\noindent Dear colleague,

Two terraces are enough to show how one-sided attachment evens out a staircase of steps. I solve that case first, then the infinite staircase, and compare the two after 10 monolayers of step flow. The surface is a model metal film, vicinal to (111). Its mean terrace width $\ell$ is assumed to be 20 nm, and the initial standard deviation $\sigma$ of the widths is assumed to be 6 nm.

\paragraph{Premises and signs.}
The staircase descends towards $+x$. Step $n$ is straight and sits at $x_n$, with $x_n<x_{n+1}$. Terrace $n$ has the width $L_n=x_{n+1}-x_n$ and is the lower terrace of step $n$. Every deposited atom stays on the surface and joins the step at the upper end of its terrace, that is, terrace $n$ feeds step $n$ and no other. No islands form, and the adatoms in transit are left out of the balance. Widths are treated as continuous.

Let $\theta$ be the deposited amount in monolayers. While $d\theta$ arrives, terrace $n$ collects enough atoms per unit step length to fill a strip of width $L_n\,d\theta$. Step $n$ therefore advances by that strip:
\begin{equation}
\frac{dx_n}{d\theta}=L_n ,\qquad
\frac{dL_n}{d\theta}=L_{n+1}-L_n .
\label{eq:motion}
\end{equation}
Under these premises no diffusion constant, binding energy or temperature enters, and the deposition rate enters through $\theta$ alone.

\paragraph{Two terraces.}
Let the staircase repeat after two terraces, so that $L_{n+2}=L_n$. Equation \eqref{eq:motion} becomes
\begin{equation}
\frac{dL_1}{d\theta}=L_2-L_1,\qquad
\frac{dL_2}{d\theta}=L_1-L_2 .
\label{eq:two}
\end{equation}
The sum of the two lines vanishes, so the mean $M=(L_1+L_2)/2$ is conserved. Their difference gives $d(L_1-L_2)/d\theta=-2(L_1-L_2)$. Hence
\begin{equation}
L_1(\theta)=M+\tfrac12\,[L_1(0)-L_2(0)]\,e^{-2\theta},
\label{eq:pair}
\end{equation}
and $L_2$ follows by exchanging the indices. Collecting the coefficients of the initial widths yields
\begin{equation}
L_1(\theta)=e^{-\theta}\left[\cosh\theta\;L_1(0)+\sinh\theta\;L_2(0)\right].
\label{eq:cosh}
\end{equation}

The Poisson law is already visible here. The hyperbolic cosine is the sum of $\theta^k/k!$ over even $k$, and the hyperbolic sine is the sum over odd $k$. Since $L_{1+k}(0)$ equals $L_1(0)$ for even $k$ and $L_2(0)$ for odd $k$, equation \eqref{eq:cosh} is the same as
\begin{equation}
L_1(\theta)=e^{-\theta}\sum_{k=0}^{\infty}\frac{\theta^k}{k!}\,L_{1+k}(0).
\label{eq:poissontwo}
\end{equation}

For numbers, start with $L_1(0)=\ell+\sigma$ and $L_2(0)=\ell-\sigma$, which are 26 nm and 14 nm. After 0.5 monolayers the widths are 22.2 nm and 17.8 nm. After 10 monolayers their difference has been multiplied by 2.06 × 10⁻⁹.

The step positions show how the difference was removed. Integrating $dx_1/d\theta=L_1$ gives
\begin{equation}
x_1(\theta)-x_1(0)=\ell\theta+\frac{\sigma}{2}\left(1-e^{-2\theta}\right),
\label{eq:advance}
\end{equation}
and step 2 has the opposite sign before $\sigma/2$. In 10 monolayers step 1 advances by 203 nm and step 2 by 197 nm. The step behind the wide terrace gains on the step ahead of it, and so the wide terrace shrinks.

The direction of feeding decides the sign. If each step were fed by its upper terrace instead, we would have $dx_n/d\theta=L_{n-1}$ and $dL_n/d\theta=L_n-L_{n-1}$. For two terraces the difference $L_1-L_2$ would then grow as $e^{2\theta}$ until the narrower terrace closed.

\paragraph{The infinite staircase.}
For bounded initial widths the general solution of equation \eqref{eq:motion} is
\begin{equation}
L_n(\theta)=e^{-\theta}\sum_{k=0}^{\infty}\frac{\theta^k}{k!}\,L_{n+k}(0).
\label{eq:poisson}
\end{equation}
To check it, differentiate. The prefactor gives $-L_n$. The powers give the same sum with $k$ lowered by one, which is $L_{n+1}$. At $\theta=0$ the term $k=0$ alone remains. The solution is unique among bounded sequences, because the right side of equation \eqref{eq:motion} is a bounded linear map on them.

The weights are positive and add up to one. Each width therefore stays between the smallest and the largest initial width, and steps that start with a smallest separation above zero never meet. The weights form a Poisson distribution in $k$ with mean $\theta$ and variance $\theta$. After 10 monolayers a terrace carries an average of initial widths centred 10 terraces further down the staircase, with a standard deviation of 3.16 terraces.

\paragraph{Variance of the widths.}
Now let the initial widths be random and uncorrelated, with common mean $\ell$ and common variance $\sigma^2$. The variance refers to an ensemble of such staircases. Write it as $\sigma^2V(\theta)$. Variances of uncorrelated terms add with squared weights, so equation \eqref{eq:poisson} gives
\begin{equation}
V_\infty(\theta)=e^{-2\theta}\sum_{k=0}^{\infty}\frac{\theta^{2k}}{(k!)^2}
=e^{-2\theta}I_0(2\theta),
\label{eq:vinf}
\end{equation}
where $I_d$ is the modified Bessel function of the first kind,
\begin{equation}
I_d(2\theta)=\sum_{k=0}^{\infty}\frac{\theta^{2k+d}}{k!\,(k+d)!}.
\label{eq:bessel}
\end{equation}

For the repeating pair let $L_1(0)$ and $L_2(0)$ be uncorrelated in the same sense. Equation \eqref{eq:cosh} gives
\begin{equation}
V_2(\theta)=e^{-2\theta}\left(\cosh^2\theta+\sinh^2\theta\right)
=\tfrac12\left(1+e^{-4\theta}\right).
\label{eq:vtwo}
\end{equation}
The Poisson law for the widths is common to both cases, yet the variances differ. The reason is that a pair of terraces revisits the same initial widths.

\paragraph{From two terraces to many.}
Let the staircase repeat after $N$ terraces, with $N$ uncorrelated initial widths. Two terms $k$ and $k'$ of the Poisson sum now refer to the same initial width whenever $k-k'$ is a multiple of $N$. Summing the products of their weights, sorted by $|k-k'|$, gives
\begin{equation}
V_N(\theta)=e^{-2\theta}\left[I_0(2\theta)+2\sum_{m=1}^{\infty}I_{mN}(2\theta)\right].
\label{eq:images}
\end{equation}
The first term is $V_\infty$. The others are positive for $\theta>0$, so every repeating staircase has a larger variance than the infinite one. By equation \eqref{eq:bessel} the difference begins as $2\theta^N/N!$. For two terraces this is $\theta^2$, so $V_2$ and $V_\infty$ share the initial fall $1-2\theta$.

A second form of $V_N$ shows the late stage. The average of $e^{iq(k-k')}$ over $q=2\pi j/N$, with $j=0,\dots,N-1$, is one if $k-k'$ is a multiple of $N$ and zero otherwise. The Poisson sum of $e^{iqk}$ is $\exp[\theta(e^{iq}-1)]$, whose squared modulus is $\exp[-2\theta(1-\cos q)]$. Therefore
\begin{equation}
V_N(\theta)=\frac1N\sum_{j=0}^{N-1}
\exp\!\left[-2\theta\left(1-\cos\frac{2\pi j}{N}\right)\right].
\label{eq:modes}
\end{equation}
For $N=2$ this is equation \eqref{eq:vtwo}. At fixed $N$ and $\theta\to\infty$ the term $j=0$ survives and $V_N\to1/N$. This remainder is the variance of the conserved mean width $M$ of the $N$ terraces.

If $N\to\infty$ at fixed $\theta$, the sum becomes an integral:
\begin{equation}
V_\infty(\theta)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{-2\theta(1-\cos q)}\,dq .
\label{eq:integral}
\end{equation}
Put $q=u/\sqrt\theta$. The exponent tends to $-u^2$ at fixed $u$. Because $1-\cos q\ge 2q^2/\pi^2$ for $|q|\le\pi$, the integrand stays below $e^{-4u^2/\pi^2}$, and the limit may be taken under the integral:
\begin{equation}
\lim_{\theta\to\infty}\sqrt{\theta}\,V_\infty(\theta)
=\frac1{2\pi}\int_{-\infty}^{\infty}e^{-u^2}du=\frac1{2\sqrt\pi},
\qquad
V_\infty(\theta)\sim\frac1{\sqrt{4\pi\theta}} .
\label{eq:tail}
\end{equation}
The pair relaxes exponentially to a plateau because its one decaying mode has a fixed rate. The infinite staircase has modes with $q$ arbitrarily close to zero, whose rates approach zero, and their sum gives a power law.

$\theta$ runs along the horizontal axis of the plot, which shows the variance factor $V_N$ on logarithmic scales, with $N$ held fixed along each curve. Each repeating staircase first follows the infinite one and then levels off at $1/N$, later for larger $N$. The infinite staircase keeps falling and approaches the straight line $1/\sqrt{4\pi\theta}$.

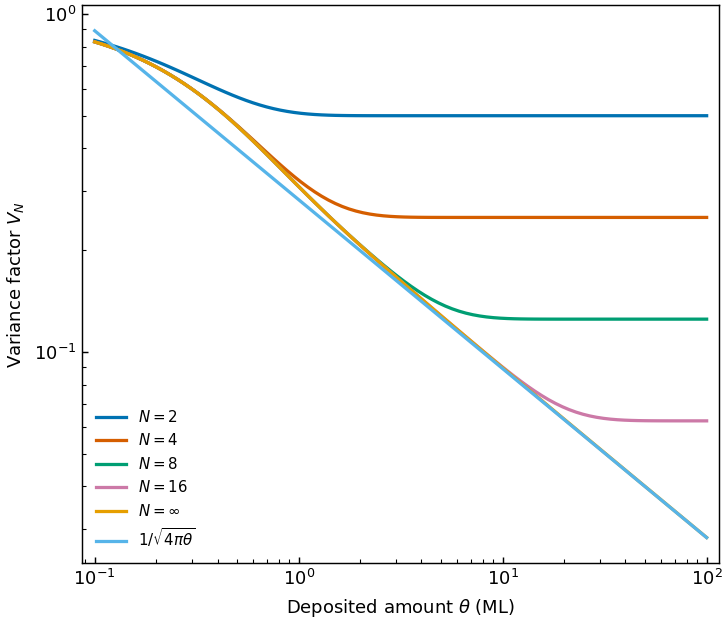

\paragraph{Numbers for the model film.}
The table lists the variance factor at two doses and the ensemble standard deviation $\sigma\sqrt{V_N}$ at the later one.

\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & $V_N$ at 0.5 ML & $V_N$ at 10 ML & $\sigma\sqrt{V_N}$ at 10 ML (nm)\\
\hline
2 & 0.568 & 0.500 & 4.24\\
4 & 0.468 & 0.250 & 3.00\\
8 & 0.466 & 0.126 & 2.13\\
16 & 0.466 & 0.0901 & 1.80\\
$\infty$ & 0.466 & 0.0898 & 1.80\\
\hline
\end{tabular}
\end{center}

At 10 monolayers the asymptotic form \eqref{eq:tail} gives 0.0892 for the last variance factor, and the ratio of the Bessel result to it is 1.006. The pair gives 5.57 times the variance of the infinite staircase. With 16 terraces the ratio is 1.004.

The mean of $m$ uncorrelated widths has the variance $\sigma^2/m$, so the smoothing after 10 monolayers equals that of an average over 11.1 initial terraces. Equation \eqref{eq:modes} gives $V_N>1/N$. A repeating staircase with fewer terraces than $1/V_\infty$ must therefore exceed the variance of the infinite one.

\paragraph{Which variance to compare.}
If you subtract the mean $M$ of the same $N$ repeating terraces before squaring, you remove its variance $\sigma^2/N$. The expected mean square deviation is then
\begin{equation}
\left\langle\frac1N\sum_{n=1}^{N}(L_n-M)^2\right\rangle
=\sigma^2\left[V_N(\theta)-\frac1N\right].
\label{eq:within}
\end{equation}
For the pair this equals $\sigma^2e^{-4\theta}/2$, in agreement with the squared decay of the width difference in equation \eqref{eq:pair}. The plateau in $V_2$ is thus a spread between different pairs, while the two terraces within each pair become equal. As $N\to\infty$ at fixed $\theta$ the subtracted term vanishes, and both definitions give $\sigma^2e^{-2\theta}I_0(2\theta)$.